\section*{Covariant and contravariant rules for a change of cell and origin}

Atomic coordinates, direction indices and Miller indices are numbers that refer to a chosen cell and a chosen origin. The rules for converting them follow from one requirement: the points, displacements and planes of the crystal stay where they are while the description changes.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Space is three-dimensional and Euclidean, with a fixed right-handed Cartesian frame. The basis vectors $\mathbf a,\mathbf b,\mathbf c$ are linearly independent and right-handed, with arbitrary lengths and angles. Their Cartesian components form the columns of the invertible matrix $L=(\mathbf a,\mathbf b,\mathbf c)$.

\item Fractional coordinates form a column $\mathsf x=(x,y,z)^T$, and direction indices $[uvw]$ form a column $\mathsf u$. With the origin at $\mathbf r_0$, they describe the point and the displacement
\begin{equation}\label{point}
\mathbf r=\mathbf r_0+L\mathsf x,\qquad \mathbf t=L\mathsf u .
\end{equation}

\item The reciprocal basis is defined without a factor $2\pi$: $\mathbf a^*\cdot\mathbf a=1$, $\mathbf a^*\cdot\mathbf b=\mathbf a^*\cdot\mathbf c=0$, and likewise for $\mathbf b^*$ and $\mathbf c^*$. Miller indices form a row $\mathsf h=(hkl)$ and describe the vector $\mathbf g=h\mathbf a^*+k\mathbf b^*+l\mathbf c^*$, whose Cartesian components are also written as a row. Neither $\mathsf h$ nor $\mathsf u$ is rescaled to coprime integers, so both carry a length as well as an orientation.

\item The new description, marked by primes, is given by a real matrix $P$ with $\det P\neq0$ and a real column $\mathsf p$:
\begin{equation}\label{change}
(\mathbf a',\mathbf b',\mathbf c')=(\mathbf a,\mathbf b,\mathbf c)P,\qquad
\mathbf r_0'=\mathbf r_0+L\mathsf p .
\end{equation}
\end{enumerate}

The first relation reads $L'=LP$. Each column of $P$ therefore lists one new basis vector in terms of the old ones, for example $\mathbf a'=P_{11}\mathbf a+P_{21}\mathbf b+P_{31}\mathbf c$. The column $\mathsf p$ holds the coordinates of the new origin in the old description. We write $I$ for the identity matrix and $P^{-T}$ for the transpose of $P^{-1}$.

\subsection*{Points and directions}

An atom has the same position $\mathbf r$ in both descriptions. Writing \eqref{point} for each and inserting \eqref{change} gives
\begin{equation}
\mathbf r_0+L\mathsf x=\mathbf r_0'+L'\mathsf x'=\mathbf r_0+L\mathsf p+LP\mathsf x' .
\end{equation}
Cancel $\mathbf r_0$ and multiply from the left by $L^{-1}$. This leaves $\mathsf x=\mathsf p+P\mathsf x'$, or
\begin{equation}\label{coords}
\mathsf x'=P^{-1}(\mathsf x-\mathsf p).
\end{equation}
The shift is subtracted first because $\mathsf p$ is expressed in the old basis.

A displacement joins two points, so $\mathsf u=\mathsf x_2-\mathsf x_1$. When \eqref{coords} is applied to both points, the shift cancels in the difference:
\begin{equation}\label{dirs}
\mathsf u'=P^{-1}\mathsf u .
\end{equation}
Components that change with $P^{-1}$ while the basis changes with $P$ are called \emph{contravariant}. If a cell edge is doubled, the corresponding component is halved, and the displacement $L\mathsf u$ stays the same.

\subsection*{Reciprocal basis and Miller indices}

Let $R$ be the matrix whose rows are $\mathbf a^*,\mathbf b^*,\mathbf c^*$. The nine scalar products of premise 3 are the entries of $RL=I$, so $R=L^{-1}$. The new reciprocal basis obeys the same definition, which gives
\begin{equation}\label{recip}
R'=(LP)^{-1}=P^{-1}L^{-1}=P^{-1}R .
\end{equation}
The reciprocal basis vectors are thus contravariant.

In matrix form $\mathbf g=\mathsf hR$, and multiplication from the right by $L$ gives $\mathsf h=\mathbf gL$. The Miller indices are therefore the scalar products of $\mathbf g$ with the three basis vectors. Since $\mathbf g$ is unchanged,
\begin{equation}\label{miller}
\mathsf h'=\mathbf gL'=\mathbf gLP=\mathsf hP .
\end{equation}
Components that change with $P$, as the basis does, are called \emph{covariant}. If a cell edge is doubled, the corresponding Miller index is doubled.

To connect $\mathsf h$ with planes, use $RL=I$ to write $\mathbf g\cdot(\mathbf r-\mathbf r_0)=\mathsf{hx}$. For $\mathbf g\neq0$, the points with $\mathsf{hx}=n$ form a plane normal to $\mathbf g$ at the signed distance $n/|\mathbf g|$ from the origin. Successive integers $n$ give a family of planes with spacing $d=1/|\mathbf g|$.

\subsection*{The invariant $hu+kv+lw$}

In the product of a covariant row and a contravariant column, $P$ meets its inverse:
\begin{equation}\label{zone}
\mathsf h'\mathsf u'=\mathsf hPP^{-1}\mathsf u=\mathsf{hu}=hu+kv+lw .
\end{equation}
This number equals $\mathbf g\cdot\mathbf t$ and counts the plane spacings crossed by the displacement. It vanishes when the direction is parallel to the planes, so the zone law $hu+kv+lw=0$ has the same form in every basis.

For a point, \eqref{coords} and \eqref{miller} give instead
\begin{equation}\label{offset}
\mathsf h'\mathsf x'=\mathsf{hx}-\mathsf{hp}.
\end{equation}
An origin shift thus keeps the orientation and spacing of the planes and lowers the label $n$ of each by $\mathsf{hp}$.

\subsection*{Lengths, angles and plane spacings}

The metric tensor $G=L^TL$ collects the scalar products of the basis vectors, such as $G_{11}=\mathbf a\cdot\mathbf a$ and $G_{12}=\mathbf a\cdot\mathbf b$. By \eqref{point}, two displacements have the scalar product $\mathbf t_1\cdot\mathbf t_2=\mathsf u_1^TG\mathsf u_2$. Inserting $L'=LP$ gives
\begin{equation}\label{metric}
G'=(LP)^T(LP)=P^TGP .
\end{equation}
Each of the two indices of $G$ takes one factor $P$, so $G$ is twice covariant. Together with \eqref{dirs}, this yields
\begin{equation}
\mathsf u_1'^TG'\mathsf u_2'=\mathsf u_1^TP^{-T}P^TGPP^{-1}\mathsf u_2=\mathsf u_1^TG\mathsf u_2 .
\end{equation}
Bond lengths and bond angles are built from such products and are therefore invariant.

The reciprocal metric collects the scalar products of the reciprocal basis vectors. These are the rows of $R$, so $G^*=RR^T=L^{-1}L^{-T}=G^{-1}$. From \eqref{recip},
\begin{equation}\label{rmetric}
G^{*\prime}=(P^{-1}R)(P^{-1}R)^T=P^{-1}G^*P^{-T},
\end{equation}
so $G^*$ is twice contravariant. The plane spacing follows from $1/d^2=|\mathbf g|^2=\mathsf hG^*\mathsf h^T$, and
\begin{equation}\label{spacing}
\mathsf h'G^{*\prime}\mathsf h'^T=\mathsf hPP^{-1}G^*P^{-T}P^T\mathsf h^T=\mathsf hG^*\mathsf h^T .
\end{equation}
By Bragg's law $\lambda=2d\sin\theta$, a reflection at a given wavelength therefore keeps its angle $\theta$ when its indices change.

The reciprocal metric also converts a plane into its normal direction. Since $LG^*=L^{-T}=R^T$, we have $\mathbf g^T=R^T\mathsf h^T=L(G^*\mathsf h^T)$. Comparison with \eqref{point} shows that the normal to $(hkl)$ has direction indices proportional to $G^*\mathsf h^T$.

\subsection*{Volume and admissible cells}

The signed volume of the cell is the triple product $V=\mathbf a\cdot(\mathbf b\times\mathbf c)=\det L$. The determinant of a product is the product of the determinants, so
\begin{equation}\label{volume}
V'=\det(LP)=V\det P .
\end{equation}
For $\det P>0$ the new basis is right-handed. For $\det P<0$ it is left-handed, and its geometric volume is $V|\det P|$.

The steps so far hold for any invertible $P$. Now add the premise that the crystal is periodic, and let $\Lambda$ be the lattice of all translations that leave it unchanged. A primitive basis $L_0$ generates $\Lambda$ through integer combinations. A basis spans a cell of the crystal when its three vectors belong to $\Lambda$, that is, when $L=L_0M$ with an integer matrix $M$. Each lattice point takes up the volume $|\det L_0|$, so the cell contains $|\det M|$ lattice points.

The new basis is $L'=L_0MP$. It spans a cell when $MP$ is an integer matrix, and the number of lattice points per cell is then multiplied by $|\det P|$. For a centred starting cell, $P$ may thus contain fractions. Between two primitive cells both $P$ and $P^{-1}$ are integer matrices, and their integer determinants have the product 1, which forces $\det P=\pm1$.

\subsection*{Successive changes and symmetry operations}

Let $(P_1,\mathsf p_1)$ be followed by $(P_2,\mathsf p_2)$, with the second change expressed in the intermediate description. Substituting $\mathsf x'=\mathsf p_2+P_2\mathsf x''$ into $\mathsf x=\mathsf p_1+P_1\mathsf x'$ gives the single change
\begin{equation}\label{compose}
P=P_1P_2,\qquad \mathsf p=\mathsf p_1+P_1\mathsf p_2 .
\end{equation}

A symmetry operation maps $\mathsf x$ to $\tilde{\mathsf x}=W\mathsf x+\mathsf w$. Expressing the point and its image in the new description gives $\mathsf p+P\tilde{\mathsf x}'=W(\mathsf p+P\mathsf x')+\mathsf w$. Solving for $\tilde{\mathsf x}'$ identifies
\begin{equation}\label{symop}
W'=P^{-1}WP,\qquad \mathsf w'=P^{-1}\left[\mathsf w+(W-I)\mathsf p\right].
\end{equation}
For an inversion, $W=-I$ and $\mathsf w'=P^{-1}(\mathsf w-2\mathsf p)$. The choice $\mathsf p=\mathsf w/2$ puts the origin on the inversion centre and reduces the operation to $\mathsf x'\to-\mathsf x'$.

\subsection*{Structure factors}

Let $\rho(\mathbf r)$ be a scattering density with the periodicity of $\Lambda$: electron density for X-rays, electrostatic potential for electrons, or scattering-length density for neutrons. Let both bases span cells, and let $\mathbf g$ belong to the reciprocal lattice, meaning that $\mathbf g\cdot\mathbf t$ is an integer for every $\mathbf t$ in $\Lambda$. We define the structure factor with a positive sign in the exponent:
\begin{equation}
F(\mathsf h)=\int_{\mathrm{cell}}\rho(\mathbf r)\,e^{2\pi i\,\mathsf{hx}}\,d^3r .
\end{equation}
The integrand is unchanged by any lattice translation. The integral over a cell is therefore the integral over a primitive cell times the number of lattice points, and changing the cell multiplies it by $|\det P|$. By \eqref{offset}, changing the origin multiplies the integrand by the constant $e^{-2\pi i\,\mathsf{hp}}$. Hence
\begin{equation}\label{sf}
F'(\mathsf h')=|\det P|\;e^{-2\pi i\,\mathsf{hp}}\,F(\mathsf h).
\end{equation}
The modulus of the structure factor per geometric cell volume is invariant, while the phase depends on the origin. If $\rho$ is real and the origin is an inversion centre, the substitution $\mathsf x\to-\mathsf x$ turns $F$ into its complex conjugate, so $F$ is real.

\subsection*{The rules collected}

Under premises 1 to 4, the change \eqref{change} gives
\begin{equation}
\begin{aligned}
\mathsf h'&=\mathsf hP, & G'&=P^TGP,\\
\mathsf u'&=P^{-1}\mathsf u, & G^{*\prime}&=P^{-1}G^*P^{-T},\\
\mathsf x'&=P^{-1}(\mathsf x-\mathsf p), & V'&=V\det P,
\end{aligned}
\end{equation}
with $hu+kv+lw$ invariant. The shift $\mathsf p$ enters the coordinates of points and is absent from the other five rules.

\subsection*{Illustration: origin choices 1 and 2 of a model spinel}

Take a cubic cell with an assumed edge $a=0.8$ nm. Its face-centred lattice is generated by $(0,\frac12,\frac12)$, $(\frac12,0,\frac12)$ and $(\frac12,\frac12,0)$ and has four lattice points per cell; coordinate columns are printed as rows from here on. Define $\mathsf s_0=(1,1,1)$, $\mathsf s_1=(1,-1,-1)$, $\mathsf s_2=(-1,1,-1)$ and $\mathsf s_3=(-1,-1,1)$. Place atoms at the following sites and their lattice translates, with $j=0,\dots,3$ and an assumed oxygen parameter $\xi=0.39$:
\begin{equation}
\mathrm A:\ 0,\ \tfrac14\mathsf s_0;\qquad
\mathrm B:\ \tfrac58\mathsf s_j;\qquad
\mathrm O:\ \xi\mathsf s_j,\ \tfrac14\mathsf s_0-\xi\mathsf s_j .
\end{equation}
The cell holds 8 atoms of type A, 16 of type B and 32 of type O, and defines a model spinel AB$_2$O$_4$, the formula type of MgAl$_2$O$_4$. The A sites form a diamond net, so the results for A also describe a model diamond-type semiconductor. All numbers below belong to the model.

\paragraph{Moving the origin.}
The description above, with its origin on an A site, is called origin choice 1 of the space group $Fd\bar3m$. The inversion $\mathsf x\to\frac14\mathsf s_0-\mathsf x$ exchanges the two A sites and exchanges the O sites in pairs. It moves each B site by $\frac14\mathsf s_0-\frac54\mathsf s_j$, which is $(-1,-1,-1)$ or a permutation of $(-1,\frac32,\frac32)$ and hence a lattice translation. The inversion is thus a symmetry operation with $\mathsf w=\frac14\mathsf s_0$.

By \eqref{symop}, its centre becomes the origin for $P=I$ and $\mathsf p=(\frac18,\frac18,\frac18)$, which defines origin choice 2. Every coordinate drops by $\frac18$, and the oxygen parameter becomes $\eta=\xi-\frac18=0.265$. Indices, metrics and volume stay the same because $P=I$.

\paragraph{Changing the cell.}
To describe a $(1\,1\,1)$-oriented layer, keep origin 2 and take the lattice translations $\mathbf a'=(\mathbf b-\mathbf a)/2$, $\mathbf b'=(\mathbf c-\mathbf b)/2$ and $\mathbf c'=\mathbf a+\mathbf b+\mathbf c$ as edges. Entering them as columns gives
\begin{equation}
P=\frac12\begin{pmatrix}-1&0&2\\1&-1&2\\0&1&2\end{pmatrix},\qquad
P^{-1}=\frac13\begin{pmatrix}-4&2&2\\-2&-2&4\\1&1&1\end{pmatrix},
\end{equation}
with $\det P=\frac34$. By \eqref{compose}, the total change from choice 1 consists of this $P$ and the shift $\mathsf p$ above. Starting from $G=a^2I$, equations \eqref{metric} and \eqref{rmetric} give
\begin{equation}
G'=\frac{a^2}{4}\begin{pmatrix}2&-1&0\\-1&2&0\\0&0&12\end{pmatrix},\qquad
G^{*\prime}=\frac1{3a^2}\begin{pmatrix}8&4&0\\4&8&0\\0&0&1\end{pmatrix}.
\end{equation}
This is a hexagonal cell with $a'=b'=0.566$ nm, $c'=1.39$ nm and an angle of $120^\circ$ between $\mathbf a'$ and $\mathbf b'$. By \eqref{volume}, the volume falls from 0.512 nm$^3$ to 0.384 nm$^3$. The new cell holds three lattice points, at $0$, $(\frac23,\frac13,\frac13)$ and $(\frac13,\frac23,\frac23)$. Equation \eqref{coords} converts the sites as follows, without reduction into the cell.

\begin{center}
\begin{tabular}{lccc}
Site & Choice 1 & Choice 2 & Hexagonal\\ \hline
A & $(0,0,0)$ & $(-\frac18,-\frac18,-\frac18)$ & $(0,0,-\frac18)$\\
A & $(\frac14,\frac14,\frac14)$ & $(\frac18,\frac18,\frac18)$ & $(0,0,\frac18)$\\
B & $(\frac58,\frac58,\frac58)$ & $(\frac12,\frac12,\frac12)$ & $(0,0,\frac12)$\\
B & $(\frac58,-\frac58,-\frac58)$ & $(\frac12,-\frac34,-\frac34)$ & $(-\frac53,-\frac56,-\frac13)$\\
O & $(\xi,\xi,\xi)$ & $(\eta,\eta,\eta)$ & $(0,0,\eta)$
\end{tabular}
\end{center}

\paragraph{Checking the invariants.}
The distance from the second A site to the listed O site is $\sqrt3\,a(\xi-\frac14)=0.194$ nm in choice 1 and $c'(\eta-\frac18)=0.194$ nm in the hexagonal cell. Combining the A coordinates of choice 1 with the O coordinates of choice 2 leaves $\mathsf p$ uncancelled and gives the false distance $\sqrt3\,a|\eta-\frac14|=0.0208$ nm.

By \eqref{miller}, $(1\,1\,1)$ becomes $(0\,0\,3)$ and $(3\,1\,1)$ becomes $(\bar{1}\,0\,5)$. For the latter, \eqref{spacing} gives $a^2/d^2=3^2+1+1=11$ in the cubic cell and $(8+5^2)/3=11$ in the hexagonal cell, so $d=0.241$ nm in both. By \eqref{dirs}, the direction $[1\,1\,0]$ becomes $[-\frac23,-\frac43,\frac23]$. Its product with the indices of this reflection is $3+1=4$ before the change and $\frac23+\frac{10}3=4$ after it.

The direction $[3\,1\,1]$ becomes $[-\frac83,-\frac43,\frac53]$, which equals $a^2G^{*\prime}\mathsf h'^T$ for $\mathsf h'=(\bar{1}\,0\,5)$. It is still normal to the planes, although the two sets of indices are no longer proportional.

\paragraph{Following one reflection.}
For point atoms with scattering amplitudes $f_{\mathrm A}$, $f_{\mathrm B}$ and $f_{\mathrm O}$, the structure factor is $F=f_{\mathrm A}S_{\mathrm A}+f_{\mathrm B}S_{\mathrm B}+f_{\mathrm O}S_{\mathrm O}$. Each $S$ is the sum of $e^{2\pi i\,\mathsf{hx}}$ over one kind of site in the cell. For $(3\,1\,1)$, the four lattice points contribute equal terms, so choice 1 gives $S_{\mathrm A}=4(1+e^{5\pi i/2})=4(1+i)$. Choice 2 gives $S_{\mathrm A}=8\cos(5\pi/4)=-4\sqrt2$. Summing over the sites separately in each description gives the following values.

\begin{center}
\begin{tabular}{lcccc}
Sum & Choice 1, real part & Choice 1, imaginary part & Choice 2 & Hexagonal\\ \hline
$S_{\mathrm A}$ & $4.000$ & $4.000$ & $-5.657$ & $-4.243$\\
$S_{\mathrm B}$ & $5.657$ & $5.657$ & $-8.000$ & $-6.000$\\
$S_{\mathrm O}$ & $-1.121$ & $-1.121$ & $1.585$ & $1.189$
\end{tabular}
\end{center}

The last two columns are real because their origin is an inversion centre. With $\mathsf{hp}=\frac58$, the move from choice 1 to choice 2 turns all three sums through the same phase angle of $-225^\circ$, as \eqref{sf} requires. The change of cell then multiplies each by $\det P=\frac34$. The volume changes by the same factor, so $|F|/V$ for this reflection is the same in all three descriptions, whatever the scattering amplitudes.

The phase factor in \eqref{sf} can be followed continuously by keeping the cubic cell and moving the origin from choice 1 by $\mathsf p=(\tau,\tau,\tau)$, so that $\mathsf{hp}=5\tau$ for $(3\,1\,1)$. The plot shows the real and imaginary parts of $S_{\mathrm A}$ oscillating with period $\frac15$ in $\tau$, while the modulus stays at $5.657$. The two parts are equal at $\tau=0$; at the inversion centre $\tau=\frac18$, the origin of choice 2, the imaginary part vanishes and the real part is $-5.657$.

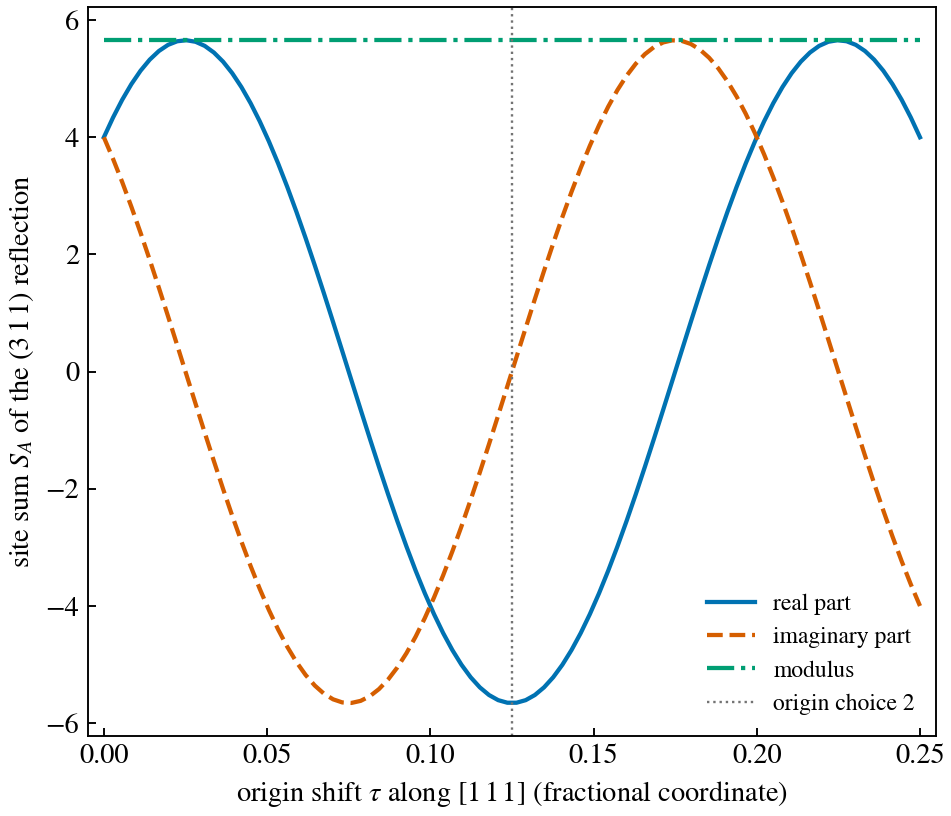

